**The highest product pressure of an etch reaction**

A solid S is removed by a gas X, which carries it away as a gaseous product Y:

S(s) + a X(g) → b Y(g), a > 0, b > 0.

The product pressure at the surface can grow until the reaction has no tendency left to run forward. The task is to find this pressure for a given temperature T and a given reactant pressure p_X.

**Premises and conventions**

1. S is a pure solid with a flat surface, and it is present in excess. Its surface energy is left out, and its molar volume is set to zero beside that of the gases. Since (∂μ_S/∂p)_T equals the molar volume, the chemical potential μ_S then depends on T alone.
2. X and Y form a mixture of ideal gases, and neither condenses. The reaction above is the only one.
3. The temperature is uniform. The partial pressures p_X and p_Y are those at the surface of the solid.
4. The net rate of the reaction at the surface is fixed by T, p_X and p_Y.

The standard pressure is p°, and R is the gas constant. The extent of reaction ξ, in moles, counts the consumed solid, so that dn_S = −dξ, dn_X = −a dξ and dn_Y = b dξ. All reaction quantities refer to one mole of reaction as written, which is one mole of S.

**Step 1: chemical potentials of the gases**

For a pure ideal gas at constant temperature, dμ = V_m dp with V_m = RT/p. Integration from p° to p gives

μ(T, p) = μ°(T) + RT ln(p/p°).

In an ideal mixture each gas has the chemical potential that it would have alone at its partial pressure. Hence

μ_X = μ_X° + RT ln(p_X/p°), μ_Y = μ_Y° + RT ln(p_Y/p°).

**Step 2: the direction of the reaction**

Take a closed vessel of fixed volume V at temperature T that holds S, X and Y. Its Helmholtz energy is A = G − pV. Because the solid has no volume in this model, pV = (n_X + n_Y)RT, and therefore

A = n_S μ_S + n_X(μ_X − RT) + n_Y(μ_Y − RT), with p_i = n_i RT/V.

Differentiation with respect to n_X gives μ_X − RT + n_X(RT/n_X) = μ_X, and likewise for Y. With the changes of the amounts inserted,

dA/dξ = b μ_Y − μ_S − a μ_X ≡ Δ_rG.

At fixed T and V the second law requires dA ≤ 0 for every spontaneous change, so Δ_rG dξ ≤ 0. Net removal of the solid, dξ > 0, is thus possible if Δ_rG < 0 and excluded if Δ_rG > 0.

Insertion of the chemical potentials from Step 1 gives

Δ_rG = ΔG° + RT ln[(p_Y/p°)^b / (p_X/p°)^a],

ΔG° = b μ_Y° − μ_S − a μ_X°.

**Step 3: what happens at Δ_rG = 0**

The slope of Δ_rG along the reaction follows from p_i = n_i RT/V:

dΔ_rG/dξ = RT(a²/n_X + b²/n_Y) > 0.

This is the second derivative of A. The Helmholtz energy is therefore strictly convex in ξ, and a state with Δ_rG = 0 is its unique minimum. A step in either direction would raise A, so the net reaction is zero there.

Every pair of positive pressures p_X, p_Y can be realised in such a vessel. By premise 4, the net rate in an open chamber with the same T and the same pressures at the surface is equal to that in the vessel. The sign rule and the stop at Δ_rG = 0 therefore hold in the open chamber too, where a supply may keep p_X constant.

**Step 4: solving for the product pressure**

Removal is downhill while Δ_rG < 0, that is, while

b ln(p_Y/p°) < a ln(p_X/p°) − ΔG°/(RT).

Division by b > 0 keeps the direction of the inequality. The exponential function increases, so it keeps the direction as well:

p_Y < p_Y*, with

**p_Y* = p° (p_X/p°)^(a/b) exp[−ΔG°/(bRT)].**

At p_Y = p_Y* the net removal stops. Above p_Y* the reaction can run only backwards, with Y depositing S and releasing X.

The definition of p_Y* turns the driving force into a compact form. From ΔG° = −bRT ln(p_Y*/p°) + aRT ln(p_X/p°) it follows that

Δ_rG = bRT ln(p_Y/p_Y*).

**Step 5: consequences of the formula**

*Choice of coefficients.* If the reaction equation is multiplied by a factor λ > 0, then a, b and ΔG° are all multiplied by λ. The ratios a/b and ΔG°/b stay the same, and so does p_Y*. The factor b in the exponent is what makes the bound independent of the way in which the equation is written.

*Reactant pressure.* At constant temperature d ln p_Y*/d ln p_X = a/b. A reaction that takes up more molecules of gas than it releases, a > b, has a bound that rises more steeply than in proportion to p_X.

*Temperature.* The Gibbs–Helmholtz equation reads d(ΔG°/T)/dT = −ΔH°/T², where ΔH° is the standard reaction enthalpy. At constant p_X this gives

d ln p_Y*/dT = ΔH°/(bRT²).

The bound of an exothermic reaction falls with temperature, and that of an endothermic reaction rises.

**Step 6: the second limit in a closed vessel**

The bound p_Y* belongs to a given reactant pressure. If X is not replaced, p_X falls while Y forms. Let the closed vessel start with X at the pressure p_i and without Y. From p_X = p_i − aξRT/V and p_Y = bξRT/V, elimination of ξ gives

p_Y = (b/a)(p_i − p_X).

As ξ grows from zero to the point where X is used up, Δ_rG rises from −∞ to +∞. It passes through zero once, at pressures that satisfy both this balance and p_Y = p_Y*(p_X). This is the equilibrium state, and there 0 < p_X < p_i. The balance then gives p_Y < (b/a)p_i. Since p_Y* increases with p_X, also p_Y < p_Y*(p_i). The equilibrium product pressure thus lies below two limits:

p_Y < (b/a) p_i (supply of reactant),

p_Y < p_Y*(p_i) (driving force).

The reactant pressure that remains at equilibrium is found by solving p_Y = p_Y*(p_X) for p_X:

p_X = p° (p_Y/p°)^(b/a) exp[ΔG°/(aRT)].

With p_Y < (b/a)p_i this becomes an upper limit:

p_X < p° [(b/a)p_i/p°]^(b/a) exp[ΔG°/(aRT)].

**Numerical illustration: molybdenum and fluorine**

Consider a model reaction with the stoichiometry

Mo(s) + 3 F₂(g) → MoF₆(g), a = 3, b = 1,

at 350 K, with p° = 100 kPa. The standard reaction Gibbs energy at this temperature is assumed to be ΔG° = −1450 kJ/mol. The results below belong to this model.

*Constant fluorine pressure.* Let a supply hold F₂ at 100 Pa. With ΔG°/(RT) = −498, the formula gives

p_Y* = p° (p_X/p°)³ exp[−ΔG°/(RT)] = 2.49 × 10²¹² Pa.

This value has to be compared with the ideal-gas premise. Let the MoF₆ molecules be hard spheres with an assumed diameter d = 0.5 nm. Equal spheres can be packed no more densely than √2/d³ per volume. The ideal-gas law assigns the density p/(k_B T) to the pressure p, where k_B is Boltzmann's constant, and it reaches the packing limit at

p_c = √2 k_B T/d³ = 54.7 MPa.

The calculated p_Y* is larger than p_c. It is therefore a formal measure of the driving force and not a pressure that this gas could have as an ideal gas. The conclusion about the reaction can be drawn at p_c itself. With p_Y = p_c formally inserted, the expression of Step 2 gives

Δ_rG = ΔG° + RT ln[(p_c/p°)/(p_X/p°)³] = −1371 kJ/mol.

This is negative, and Δ_rG increases with p_Y. Hence Δ_rG is negative for all product pressures up to p_c, and within the premises no accumulation of MoF₆ up to p_c removes the driving force for etching as long as F₂ is held at 100 Pa.

*Closed vessel.* Now let the same F₂ pressure be the initial pressure p_i in a closed vessel with an excess of Mo. The supply limit is

p_i/3 = 33.3 Pa,

which is smaller than p_Y*(p_i). For the fluorine that remains at equilibrium, Step 6 gives

p_X < p° [p_i/(3p°)]^(1/3) exp[ΔG°/(3RT)] = 5.11 × 10⁻⁶⁹ Pa.

In a vessel of one cubic metre this limit corresponds to less than one molecule of F₂, so the model returns complete consumption of the fluorine at equilibrium. The equilibrium MoF₆ pressure is 33.3 Pa to the figures shown. In this vessel it is the supply of F₂ that sets the equilibrium product pressure, while the thermodynamic bound at the initial F₂ pressure, p_Y*(p_i), lies far above it.

The equilibrium MoF₆ pressure levels off at the supply limit when ΔG° is strongly negative, and it approaches the driving-force limit towards the weakly negative end. The curves apply to the closed vessel with the same stoichiometry, with ΔG° varied and with T = 350 K and p_i = 100 Pa held fixed. The two limits cross at ΔG° = −37.0 kJ/mol, and the value assumed above, −1450 kJ/mol, lies far beyond the left edge, on the side where supply decides.

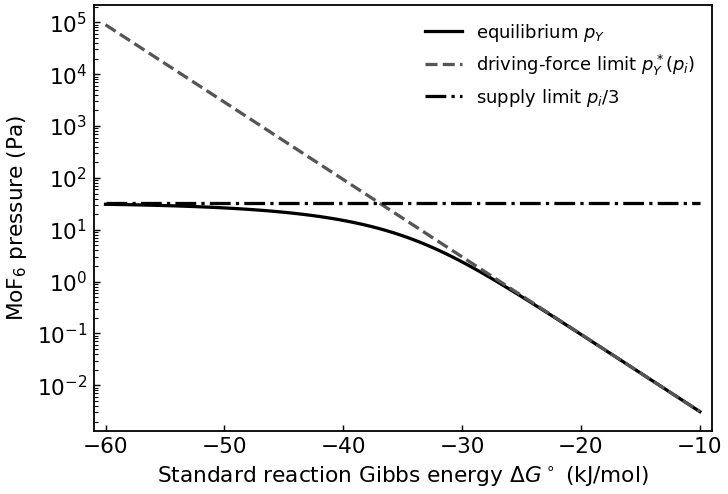

